# Transport-controlled group III distribution in AlGaAs epitaxy

**Conventions.** Two group III precursors A and B are dilute in a carrier gas. One molecule of species $i$ carries $\nu_i$ group III atoms. Its partial pressure outside the transport layer is $p_i$, the total pressure is $P$, and $y_i=p_i/P$ is its mole fraction there. Molar fluxes $J_i$ count molecules and are positive towards the surface. The solid is $\mathrm{A}_x\mathrm{B}_{1-x}\mathrm{As}$, so $x$ is the fraction of group III sites held by A. Arsenic is supplied in excess. Every group III atom that reaches the surface and reacts there enters the solid and stays in it. Thermal diffusion and the net gas velocity normal to the surface caused by deposition are left out of the model.

## Problem 1: From fluxes to composition

Express $x/(1-x)$ and $x$ through the molecular fluxes.

**Solution.** In steady growth the solid takes up A atoms at the rate $\nu_AJ_A$ and B atoms at the rate $\nu_BJ_B$, per unit area. These rates stand in the ratio of the sites filled:

$$\frac{x}{1-x}=\frac{\nu_AJ_A}{\nu_BJ_B}\equiv q,\qquad x=\frac{q}{1+q}.$$

For the dimer $\mathrm{Al_2(CH_3)_6}$, $\nu=2$. For $\mathrm{Ga(CH_3)_3}$, $\nu=1$. A partial pressure that counts dimer molecules must therefore be doubled to count aluminium atoms.

## Problem 2: Stagnant film and full consumption

A stagnant film of thickness $\delta$, common to both species, lies on the surface at $z=0$. The temperature $T(z)$ may vary across it. The total molar concentration is $C(z)=P/[RT(z)]$, and the diffusivities in the carrier gas share one temperature dependence, $D_i(z)=D_i^0g(z)$, where $D_i^0$ is taken at the surface temperature and $g(0)=1$. The surface consumes species $i$ at the rate $J_i=k_iC(0)\,y_i(0)$. No gas reaction takes place.

(a) Find $J_i$. (b) Find the composition when both species are fully consumed. (c) Bound the error when consumption is incomplete.

**Solution.** (a) With diffusion alone,

$$J_i=C(z)D_i(z)\frac{dy_i}{dz},$$

and $J_i$ is the same at every $z$ because nothing reacts in the film. Division by $CD_i$ and integration from $0$ to $\delta$ give

$$y_i-y_i(0)=J_iW_i,\qquad W_i=\int_0^\delta\frac{dz}{C D_i}=\frac{1}{D_i^0}\int_0^\delta\frac{dz}{C g}.$$

The surface law supplies $y_i(0)=J_i/[k_iC(0)]$. Hence

$$J_i=\frac{y_i}{W_i+1/[k_iC(0)]}=\frac{y_i}{W_i}\,\frac{K_i}{1+K_i},\qquad K_i=k_iC(0)W_i.$$

(b) Full consumption means $y_i(0)\to0$, which is the limit $K_i\to\infty$. Then $J_i=y_i/W_i$. The integral over $1/(Cg)$ is common to both species and cancels from the ratio, as does $P$:

$$\frac{x}{1-x}=\frac{\nu_Ap_A}{\nu_Bp_B}\,\frac{D_A^0}{D_B^0}.$$

The exponent of the diffusivity ratio is $n=1$. A temperature gradient leaves this result unchanged under the stated common factor $g$.

(c) For finite $K_i$ the right-hand side is multiplied by

$$\Phi=\frac{K_A/(1+K_A)}{K_B/(1+K_B)}.$$

If both $K_A$ and $K_B$ are at least $M$, each of the two fractions lies between $M/(1+M)$ and $1$. Therefore

$$\frac{M}{1+M}\le\Phi\le\frac{1+M}{M},$$

and $x/(1-x)$ differs from the full-consumption law by a relative amount of at most $1/M$.

## Problem 3: Flux through a laminar concentration layer

Gas flows along $s$ over a flat surface at $z=0$ that starts to consume the precursors at $s=0$. Temperature and density are uniform. Within the concentration layer the velocity along the surface is linear in height, $u=\gamma(s)z$, with $\gamma>0$. Diffusion along $s$ is left out. The concentration $c_i$ equals $c_{i\infty}=p_i/(RT)$ at the inlet and far from the surface, and it is zero at the surface. Find the local flux.

**Solution.** Continuity, $\partial u/\partial s+\partial v/\partial z=0$, with $v=0$ at the surface gives the normal velocity $v=-\tfrac12\gamma'(s)z^2$. The species balance is

$$\gamma z\frac{\partial c_i}{\partial s}-\frac{\gamma'z^2}{2}\frac{\partial c_i}{\partial z}=D_i\frac{\partial^2c_i}{\partial z^2}.$$

Try $c_i=c_{i\infty}f(\eta)$ with $\eta=z\,h_i(s)$. Substitution gives

$$f''=\frac{\eta^2}{D_ih_i^4}\left(\gamma h_i'-\tfrac12\gamma'h_i\right)f'.$$

Put $h_i=\sqrt{\gamma}\,w_i$. The bracket becomes $\gamma^{3/2}w_i'$, and the prefactor of $\eta^2f'$ becomes $w_i'/(D_i\sqrt\gamma\,w_i^4)$. Setting this prefactor to $-3$ turns the balance into an ordinary differential equation for $f$, with

$$\frac{d}{ds}\left(w_i^{-3}\right)=9D_i\sqrt\gamma .$$

The layer has zero thickness at $s=0$, so $w_i^{-3}=0$ there, and

$$h_i=\frac{\sqrt{\gamma}}{(9D_iS)^{1/3}},\qquad S(s)=\int_0^s\sqrt{\gamma(s')}\,ds'.$$

The remaining equation $f''=-3\eta^2f'$ has $f'\propto e^{-\eta^3}$. The conditions $f(0)=0$ and $f(\infty)=1$ fix

$$f(\eta)=\frac{1}{\Gamma(4/3)}\int_0^\eta e^{-t^3}dt,\qquad \int_0^\infty e^{-t^3}dt=\Gamma(4/3).$$

The flux into the surface is $D_i\,\partial c_i/\partial z$ at $z=0$:

$$J_i(s)=\frac{D_ic_{i\infty}h_i}{\Gamma(4/3)}=\frac{c_{i\infty}D_i^{2/3}}{\Gamma(4/3)}\,\frac{\sqrt{\gamma(s)}}{[9S(s)]^{1/3}}.$$

## Problem 4: Composition from the laminar layer

(a) Find $x/(1-x)$ at position $s$. (b) Show that the deposit collected over a length $L$ has the same composition. (c) Explain the change from $n=1$ to $n=2/3$ through the layer thickness.

**Solution.** (a) The factor containing $\gamma$ and $S$ is common to both species, and $c_{A\infty}/c_{B\infty}=p_A/p_B$. Problem 1 then gives

$$\frac{x}{1-x}=\frac{\nu_Ap_A}{\nu_Bp_B}\left(\frac{D_A}{D_B}\right)^{2/3}.$$

The position has dropped out. The composition is uniform along the flow even where the flux changes with $s$.

(b) Since $S'=\sqrt\gamma$, the mean flux follows from the integral of $S'S^{-1/3}$:

$$\bar J_i=\frac1L\int_0^LJ_i\,ds=\frac{c_{i\infty}D_i^{2/3}}{9^{1/3}\,\Gamma(4/3)}\;\frac{3\,S(L)^{2/3}}{2L}.$$

The ratio of the two mean fluxes again contains $D_i^{2/3}$, so the average composition equals the local one.

(c) Define an equivalent film thickness by $J_i=D_ic_{i\infty}/\delta_i$. Then

$$\delta_i=\frac{\Gamma(4/3)}{h_i}=\Gamma(4/3)\,\frac{(9D_iS)^{1/3}}{\sqrt\gamma}\propto D_i^{1/3}.$$

The species that diffuses faster has the thicker layer. Its advantage $D_i$ is divided by $D_i^{1/3}$, which leaves $D_i^{2/3}$. In the stagnant film both species share one thickness, and the full factor $D_i$ remains.

Both models are contained in the **distribution law**

$$\boxed{\;\frac{x}{1-x}=\frac{\nu_Ap_A}{\nu_Bp_B}\left(\frac{D_A}{D_B}\right)^{n},\qquad n=\begin{cases}1&\text{stagnant film of common thickness}\\ 2/3&\text{laminar concentration layer}\end{cases}}$$

## Problem 5: A dimer that splits inside the stagnant film

Trimethylaluminium may split by $\mathrm{Al_2(CH_3)_6}\rightleftharpoons2\,\mathrm{Al(CH_3)_3}$ within the film of Problem 2. Let the subscripts d and m denote dimer and monomer. Both are fully consumed at the surface, and $D_d$ and $D_m$ share the factor $g(z)$.

(a) Find the flux of aluminium atoms for given mole fractions $y_d$ and $y_m$ at the outer edge. (b) Let a fraction $\alpha$ of the dimers be split at the edge. Find the composition. (c) Check the flux for irreversible first-order splitting in a film of uniform temperature.

**Solution.** (a) Splitting and recombination conserve aluminium atoms. The atomic flux

$$J_{\mathrm{Al}}=C g\left(2D_d^0\frac{dy_d}{dz}+D_m^0\frac{dy_m}{dz}\right)$$

is therefore independent of $z$, although neither molecular flux need be. Division by $Cg$ and integration across the film, with both mole fractions zero at the surface, give

$$J_{\mathrm{Al}}=\frac{2D_d^0y_d+D_m^0y_m}{\int_0^\delta dz/(Cg)}.$$

The rate of splitting does not appear. If all aluminium enters the film as dimer, its atomic flux is that of an unsplit dimer, wherever in the film the splitting takes place.

(b) Let $p_d$ be the partial pressure that the dimer would have without splitting. In the dilute gas, splitting leaves $C$ unchanged, so the edge values are $y_d=(1-\alpha)p_d/P$ and $y_m=2\alpha p_d/P$. Division by the gallium flux of Problem 2 gives

$$\frac{x}{1-x}=\frac{2p_d}{p_{\mathrm{Ga}}}\;\frac{(1-\alpha)D_d^0+\alpha D_m^0}{D_{\mathrm{Ga}}^0}.$$

At $\alpha=0$ this is the distribution law with $\nu_A=2$ and the dimer diffusivity. At $\alpha=1$ it is the law for a monomer of partial pressure $2p_d$.

(c) Let $c_0$ be the dimer concentration at the edge, with no monomer there, and let $k$ be the rate constant of splitting. The balances are $D_dc_d''=kc_d$ and $D_mc_m''=-2kc_d$. With $\kappa=\sqrt{k/D_d}$ they are solved by

$$c_d=c_0\frac{\sinh\kappa z}{\sinh\kappa\delta},\qquad c_m=\frac{2D_d}{D_m}\left(c_0\frac z\delta-c_d\right).$$

Both concentrations vanish at $z=0$, and $c_m$ vanishes at $z=\delta$. The atomic flux at the surface is

$$2D_dc_d'(0)+D_mc_m'(0)=\frac{2D_dc_0}{\delta}.$$

It is free of $k$, as part (a) requires.

## Problem 6: A model for the diffusivity ratio

Treat the molecules as hard spheres in hydrogen at $t=$ 700 °C and $P=$ 10000 Pa. The assumed diameters are 0.28 nm for hydrogen, 0.65 nm for the aluminium dimer, 0.55 nm for the aluminium monomer and 0.55 nm for trimethylgallium. The molecular masses are 2.016 amu, 144.17 amu, 72.09 amu and 114.83 amu in the same order. Find the diffusivities and their ratios.

**Solution.** In the first Chapman–Enskog approximation for a dilute hard-sphere gas,

$$D_i=\frac{3k_BT}{8P\sigma_i^2}\sqrt{\frac{k_BT}{2\pi\mu_i}},\qquad \sigma_i=\frac{d_i+d_{\mathrm{H_2}}}{2},\qquad \mu_i=\frac{m_im_{\mathrm{H_2}}}{m_i+m_{\mathrm{H_2}}}.$$

Zero on the Celsius scale is 273.15 K, so $T=$ 973 K. The model gives

| Species | $\sigma_i$ (nm) | $D_i$ (cm²/s) | $D_i/D_{\mathrm{Ga}}$ |
|---|---|---|---|
| $\mathrm{Al_2(CH_3)_6}$ | 0.465 | 18.8 | 0.795 |
| $\mathrm{Al(CH_3)_3}$ | 0.415 | 23.7 | 1.01 |
| $\mathrm{Ga(CH_3)_3}$ | 0.415 | 23.6 | 1 |

In a ratio, temperature and pressure cancel:

$$\frac{D_A}{D_B}=\left(\frac{\sigma_B}{\sigma_A}\right)^2\sqrt{\frac{\mu_B}{\mu_A}}.$$

At constant pressure each $D_i$ varies as $T^{3/2}$. The common factor required in Problems 2 and 5 is thus $g=(T/T_s)^{3/2}$, with $T_s$ the surface temperature.

## Problem 7: AlGaAs from the aluminium dimer and trimethylgallium

The surface is at 700 °C. Outside the transport layer the partial pressures are $p_d=$ 0.25 Pa for $\mathrm{Al_2(CH_3)_6}$ and $p_{\mathrm{Ga}}=$ 1.0 Pa for $\mathrm{Ga(CH_3)_3}$. Both precursors are fully consumed. Use the diffusivity ratios of Problem 6. For the laminar layer, take the gas in it to be at the surface temperature.

(a) Find $x$ in $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$ for both transport models when the aluminium enters as dimer. In the laminar layer the dimer stays whole up to the surface.
(b) Find $x$ when the aluminium is fully split before it enters the layer and does not recombine.
(c) Find the dimer pressure that gives $x=$ 0.30 at the same $p_{\mathrm{Ga}}$ under the conditions of (a).

**Solution.** (a) The atomic supply ratio is $2p_d/p_{\mathrm{Ga}}=$ 0.500. With $r_d=D_d/D_{\mathrm{Ga}}=$ 0.795,

$$q=\frac{2p_d}{p_{\mathrm{Ga}}}\,r_d^{\,n},\qquad x=\frac{q}{1+q}.$$

For the stagnant film, $n=1$, $q=$ 0.398 and $x=$ 0.284. For the laminar layer, $n=2/3$, $q=$ 0.429 and $x=$ 0.300. Both lie below the value 0.333 that equal diffusivities would give, because $r_d<1$. The laminar value is the higher of the two, because raising a number below 1 to the power $2/3$ brings it closer to 1.

The step from $q=(2p_d/p_{\mathrm{Ga}})\,r_d^{\,n}$ to $x$ in part (a) is plotted for both transport models against a freely varied diffusivity ratio, with the atomic supply ratio held at 0.500. The curves cross where the diffusivities are equal; below that point the laminar layer gives the higher $x$, and above it the stagnant film does. The vertical line marks the dimer's ratio of 0.795 from Problem 6.

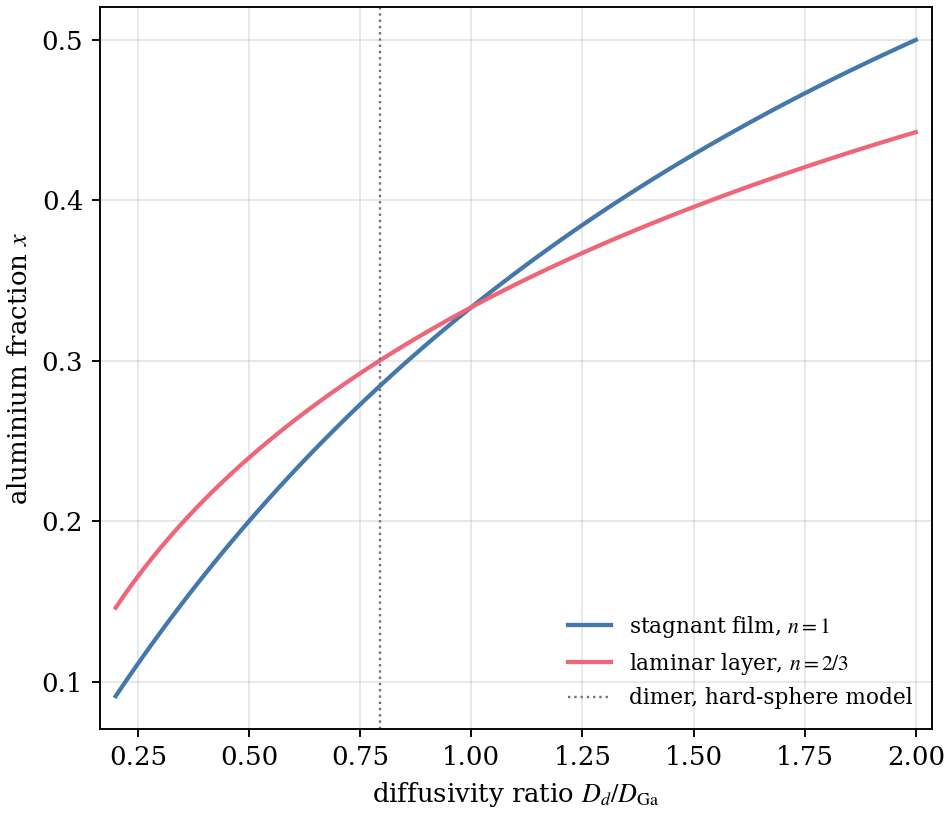

Counting each dimer as one aluminium atom would halve $q$ and give $x=$ 0.166 for the film in place of 0.284.

(b) The monomer pressure is $2p_d$, and $r_m=D_m/D_{\mathrm{Ga}}=$ 1.01 replaces $r_d$. The four results of the model are

| State of aluminium entering the layer | $x$, stagnant film | $x$, laminar layer |
|---|---|---|
| dimer | 0.284 | 0.300 |
| monomer | 0.334 | 0.334 |

For the film, Problem 5 shows that $x/(1-x)$ is linear in the split fraction $\alpha$ at the edge. Since $r_m>r_d$, partial splitting places $x$ between 0.284 and 0.334. Splitting inside the film, after entry as dimer, leaves $x$ at 0.284.

(c) Solving the distribution law for the dimer pressure gives

$$p_d=\frac{p_{\mathrm{Ga}}}{2}\,\frac{x}{1-x}\left(\frac{D_{\mathrm{Ga}}}{D_d}\right)^n.$$

The required pressure is 0.270 Pa for the stagnant film and 0.250 Pa for the laminar layer. The film needs more dimer for the same solid because its diffusivity ratio enters with the larger exponent.

For this system the distribution law reads

$$\boxed{\;\frac{x}{1-x}=\frac{2\,p_{\mathrm{Al_2(CH_3)_6}}}{p_{\mathrm{Ga(CH_3)_3}}}\left(\frac{D_{\mathrm{Al_2(CH_3)_6}}}{D_{\mathrm{Ga(CH_3)_3}}}\right)^{n}\;}$$

with $n=1$ for the stagnant film and $n=2/3$ for the laminar layer, under full consumption and entry of aluminium as dimer, provided that in the laminar layer the dimer stays whole up to the surface.